\section*{By-product accumulation and the blister-free film thickness}

\textbf{Model and conventions.} A resist film of constant thickness $L$ lies on a substrate that passes no by-product. The coordinate $z$ runs from the substrate, $z=0$, to the free surface, $z=L$. All quantities are uniform in the plane of the film. The dissolved by-product has number concentration $c(z,t)$ and constant diffusivity $D$. The flux $J=-D\,\partial c/\partial z$ is positive towards the surface. The ambient contains no by-product and the surface is in equilibrium with it, so $c(L,t)=0$; the excess over the surface value is then $c$ itself. Before the bake $c=0$. No gas bubbles are present unless stated.

\subsection*{Problem 1: the source}

The film contains acid-labile \emph{tert}-butyl ester groups at initial number density $M_0$. Acid cleaves each group into a carboxylic acid and one isobutene molecule. The acid is a catalyst with uniform, constant concentration, so that cleavage is first order with a constant rate coefficient $k$. Find the generation rate $G(t)$ of isobutene per volume and its largest value.

\textbf{Solution.} The density $M$ of intact groups obeys $dM/dt=-kM$, hence $M=M_0e^{-kt}$. One molecule is released per cleaved group:
\begin{equation}
G(t)=-\frac{dM}{dt}=G_0e^{-kt},\qquad G_0=kM_0 .
\label{source}
\end{equation}
The exponential decreases with time, so the largest rate is $G_0$, at the start of the bake. Problems 2 to 4 hold the rate at a constant value $G$; Problem 5 restores the decay.

\subsection*{Problem 2: the steady flux}

For constant, uniform $G$, find the steady flux at height $z$ without solving for the concentration.

\textbf{Solution.} Take the slab between the substrate and height $z$, per unit area. It generates $Gz$ molecules per time. Nothing crosses the substrate. In the steady state its content is constant, so all that is generated leaves through the top:
\begin{equation}
J(z)=Gz .
\label{flux}
\end{equation}
The flux grows linearly with height and equals $GL$ at the surface. Differentiating $J=-D\,dc/dz$ gives the local form of the same balance,
\begin{equation}
D\frac{d^2c}{dz^2}+G=0,\qquad \left.\frac{dc}{dz}\right|_{z=0}=0,\qquad c(L)=0 .
\label{ode}
\end{equation}

\subsection*{Problem 3: profile, bottom value and mean}

Find the steady concentration, its maximum, its mean over the thickness, and the mean residence time of a molecule in the film.

\textbf{Solution.} From (\ref{flux}), $dc/dz=-Gz/D$. Integrate from $z$ up to the surface, where $c=0$:
\begin{equation}
c_\infty(z)=\int_z^L\frac{Gz'}{D}\,dz'=\frac{G\,(L^2-z^2)}{2D}.
\label{profile}
\end{equation}
The slope is negative for $z>0$, so the maximum is at the substrate:
\begin{equation}
c_\infty(0)=\frac{GL^2}{2D}.
\label{bottom}
\end{equation}
The mean follows from $\int_0^L(L^2-z^2)\,dz=2L^3/3$:
\begin{equation}
\bar c_\infty=\frac1L\int_0^L c_\infty\,dz=\frac{GL^2}{3D}=\frac23\,c_\infty(0).
\label{mean}
\end{equation}
The film holds $L\bar c_\infty$ molecules per area and releases $GL$ per area and time. In a steady state the mean residence time is content divided by throughput:
\begin{equation}
t_{\mathrm{res}}=\frac{L\bar c_\infty}{GL}=\frac{L^2}{3D}.
\end{equation}
Doubling the thickness quadruples the bottom value, the mean and the residence time.

\subsection*{Problem 4: the approach to the steady state}

Generation at constant $G$ starts at $t=0$ in a film free of by-product. Find $c(0,t)$ and a time after which the bottom value is within 1\,\% of (\ref{bottom}).

\textbf{Solution.} The deficit $u=c_\infty-c$ obeys $\partial u/\partial t=D\,\partial^2u/\partial z^2$, with zero slope at $z=0$, zero value at $z=L$ and initial value $c_\infty(z)$. The modes that meet both boundary conditions are
\begin{equation}
\cos q_nz,\qquad q_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots
\label{modes}
\end{equation}
Each decays at the rate $Dq_n^2=(2n+1)^2/\tau$, where
\begin{equation}
\tau=\frac{4L^2}{\pi^2D}.
\label{tau}
\end{equation}
The modes are orthogonal on $0<z<L$, with $\int_0^L\cos^2q_nz\,dz=L/2$. The initial deficit therefore has the coefficients
\begin{equation}
a_n=\frac2L\int_0^L c_\infty\cos q_nz\,dz=\frac{2G(-1)^n}{DLq_n^3}.
\end{equation}
Here two integrations by parts were used, with $\cos q_nL=0$ and $\sin q_nL=(-1)^n$. At the bottom every cosine equals 1, so
\begin{equation}
c(0,t)=\frac{GL^2}{2D}\left[1-\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2t/\tau}\right].
\label{rise}
\end{equation}
At $t=0$ the sum is $\pi^3/32$ and the bracket vanishes, as the initial condition demands.

The terms of the sum alternate in sign and shrink in size. The sum thus lies between zero and its first term, and the relative deficit is at most $(32/\pi^3)e^{-t/\tau}$. With $\varepsilon=0.01$ for the required 1\,\%, it is below $\varepsilon$ for
\begin{equation}
t>t_{99}=\tau\ln\frac{32}{\pi^3\varepsilon}.
\label{t99}
\end{equation}

\subsection*{Problem 5: a source that runs down}

Replace the constant rate by $G(t)=G_0e^{-kt}$ from (\ref{source}).

(a) Show that the steady profile for the rate $G_0$ bounds $c(z,t)$ from above at all times.

(b) Show that $c$ also stays at or below $M_0$, whatever the thickness.

(c) Find $c(0,t)$ for $k\tau<1$.

\textbf{Solution.} Parts (a) and (b) use the comparison principle for the diffusion equation. If $\partial u/\partial t=D\,\partial^2u/\partial z^2+s$ with $s\ge0$, and if $u\ge0$ initially, $u\ge0$ at $z=L$ and $\partial u/\partial z=0$ at $z=0$, then $u\ge0$ throughout.

(a) Put $u=G_0(L^2-z^2)/(2D)-c$. Subtracting the two balances gives the source $s=G_0-G(t)\ge0$. Initially $u$ is the steady profile, which is not negative; at $z=L$ it is zero; its slope at $z=0$ is zero. Hence
\begin{equation}
c(z,t)\le\frac{G_0(L^2-z^2)}{2D}.
\label{bound}
\end{equation}

(b) Put $u=M_0-M(t)-c$, the amount released per volume minus the amount still present. Since $-dM/dt=G$, the sources cancel and $s=0$. Initially $u=0$; at $z=L$, $u=M_0-M\ge0$; the slope at $z=0$ is zero. Hence $c\le M_0-M\le M_0$.

(c) Expand the uniform source in the modes (\ref{modes}). The coefficients of the function 1 are
\begin{equation}
b_n=\frac2L\int_0^L\cos q_nz\,dz=\frac{4(-1)^n}{(2n+1)\pi}.
\end{equation}
The amplitude $A_n$ of mode $n$ in $c$ obeys $dA_n/dt=-\mu_nA_n+b_nG_0e^{-kt}$, with $\mu_n=(2n+1)^2/\tau$ and $A_n(0)=0$. For $k\tau<1$ every $\mu_n$ exceeds $k$, and
\begin{equation}
A_n=b_nG_0\,\frac{e^{-kt}-e^{-\mu_nt}}{\mu_n-k}.
\end{equation}
Sum the amplitudes at $z=0$ and divide by the steady bottom value for $G_0$. With $G_0\tau=(8/\pi^2)\,G_0L^2/(2D)$,
\begin{equation}
f(t)=\frac{c(0,t)}{G_0L^2/(2D)}=\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,\frac{e^{-kt}-e^{-(2n+1)^2t/\tau}}{(2n+1)^2-k\tau}.
\label{pulse}
\end{equation}
For $k\to0$ this returns (\ref{rise}). By (\ref{bound}), $f\le1$.

\subsection*{Problem 6: the blister-free thickness}

Let $c_s$ be the dissolved concentration in equilibrium with pure by-product gas at ambient pressure. A bubble in the film is assumed to hold pure by-product at ambient pressure or above, and the solubility rises with pressure. Find the thickness below which no bubble can grow. What goes wrong if the mean concentration is compared with $c_s$ instead?

\textbf{Solution.} Film in equilibrium with the gas in such a bubble has a concentration of at least $c_s$. Where $c<c_s$, the bubble loses gas to the film and shrinks. It suffices that $c<c_s$ at every depth, and the largest steady value is the one at the substrate. Equation (\ref{bottom}) gives
\begin{equation}
\frac{GL^2}{2D}<c_s\quad\Longleftrightarrow\quad L<L_{\max}=\sqrt{\frac{2Dc_s}{G}} .
\label{lmax}
\end{equation}
For constant $G$ this is the condition for a steady state below solubility at every depth. For the decaying source, insert $G=G_0$: by (\ref{bound}) the condition is then sufficient throughout the bake. By Problem 5(b), a film with $M_0<c_s$ stays below solubility at any thickness.

Setting the mean (\ref{mean}) equal to $c_s$ gives $L=\sqrt{3Dc_s/G}$, which is larger than $L_{\max}$ by the factor $\sqrt{3/2}$. At that thickness the bottom concentration is $3c_s/2$: the film is supersaturated next to the substrate although its mean is at the solubility limit.

\subsection*{Problem 7: isobutene in an EUV resist film}

A model EUV resist film has the thickness $L=50$ nm. The following parameters are assumed, at bake temperature:

\begin{center}
\begin{tabular}{lll}
group density & $M_0$ & 2 nm$^{-3}$\\
cleavage coefficient & $k$ & 0.05 s$^{-1}$\\
isobutene diffusivity & $D$ & 10000 nm$^2$\,s$^{-1}$\\
isobutene solubility & $c_s$ & 0.05 nm$^{-3}$\\
bake time & $t_b$ & 60 s
\end{tabular}
\end{center}

(a) Does the film stay below solubility, and what is the largest thickness that (\ref{lmax}) permits?

(b) How close does the bottom concentration come to its steady bound during the bake?

(c) At this thickness, how large may $k$ be, and how small may $D$ be, each with the other parameters fixed?

\textbf{Solution.} (a) The initial generation rate is $G_0=kM_0=0.100$ nm$^{-3}$\,s$^{-1}$. The steady values for this rate are
\begin{equation}
\frac{G_0L^2}{2D}=0.0125\ \mathrm{nm^{-3}},\qquad
\frac{G_0L^2}{3D}=0.00833\ \mathrm{nm^{-3}} .
\end{equation}
The bottom value is the fraction 0.250 of $c_s$, so the model film stays below solubility at every depth and time. The permitted thickness is
\begin{equation}
L_{\max}=\sqrt{\frac{2Dc_s}{kM_0}}=100\ \mathrm{nm}.
\end{equation}
Here $M_0>c_s$, so Problem 5(b) alone would not have excluded blisters.

The steady bottom concentration and the steady mean are compared with the solubility $c_s=0.05$ nm$^{-3}$ as the film thickness varies, with the generation rate held at $G_0=0.100$ nm$^{-3}$\,s$^{-1}$ and $D=10000$ nm$^2$\,s$^{-1}$. The bottom value reaches $c_s$ at $L_{\max}$, the mean only at 122 nm. Between these two thicknesses the mean lies below the solubility although the film is supersaturated at the substrate.

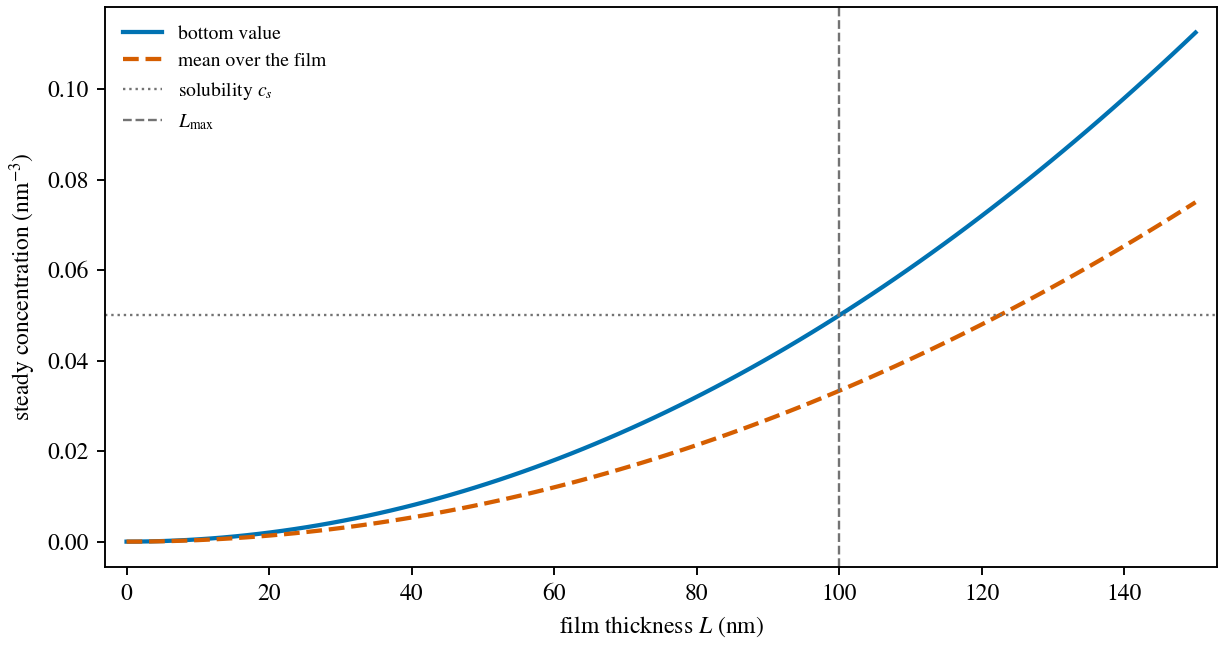

(b) Equation (\ref{tau}) gives $\tau=0.101$ s, and (\ref{t99}) gives $t_{99}=0.470$ s. The source decays over $1/k=20$ s, which is longer than $t_{99}$. The product $k\tau=0.00507$ is below 1, so (\ref{pulse}) applies. Maximising it numerically over the bake gives a peak at $t=0.54$ s with $f=0.973$. The highest isobutene concentration in the bake is therefore
\begin{equation}
c_{\mathrm{peak}}=f\,\frac{G_0L^2}{2D}=0.0122\ \mathrm{nm^{-3}}
\end{equation}
at the substrate. By the end of the bake the fraction $1-e^{-kt_b}=0.950$ of the groups has been cleaved.

(c) Solve $kM_0L^2/(2D)<c_s$ for each parameter in turn:
\begin{equation}
k<\frac{2Dc_s}{M_0L^2}=0.200\ \mathrm{s^{-1}},\qquad
D>\frac{kM_0L^2}{2c_s}=2500\ \mathrm{nm^2\,s^{-1}} .
\end{equation}
Both limits carry the factor $(L_{\max}/L)^2=4$ relative to the assumed values: $k$ may rise by it, or $D$ may fall by it. These numbers belong to the model film and change with its assumed parameters.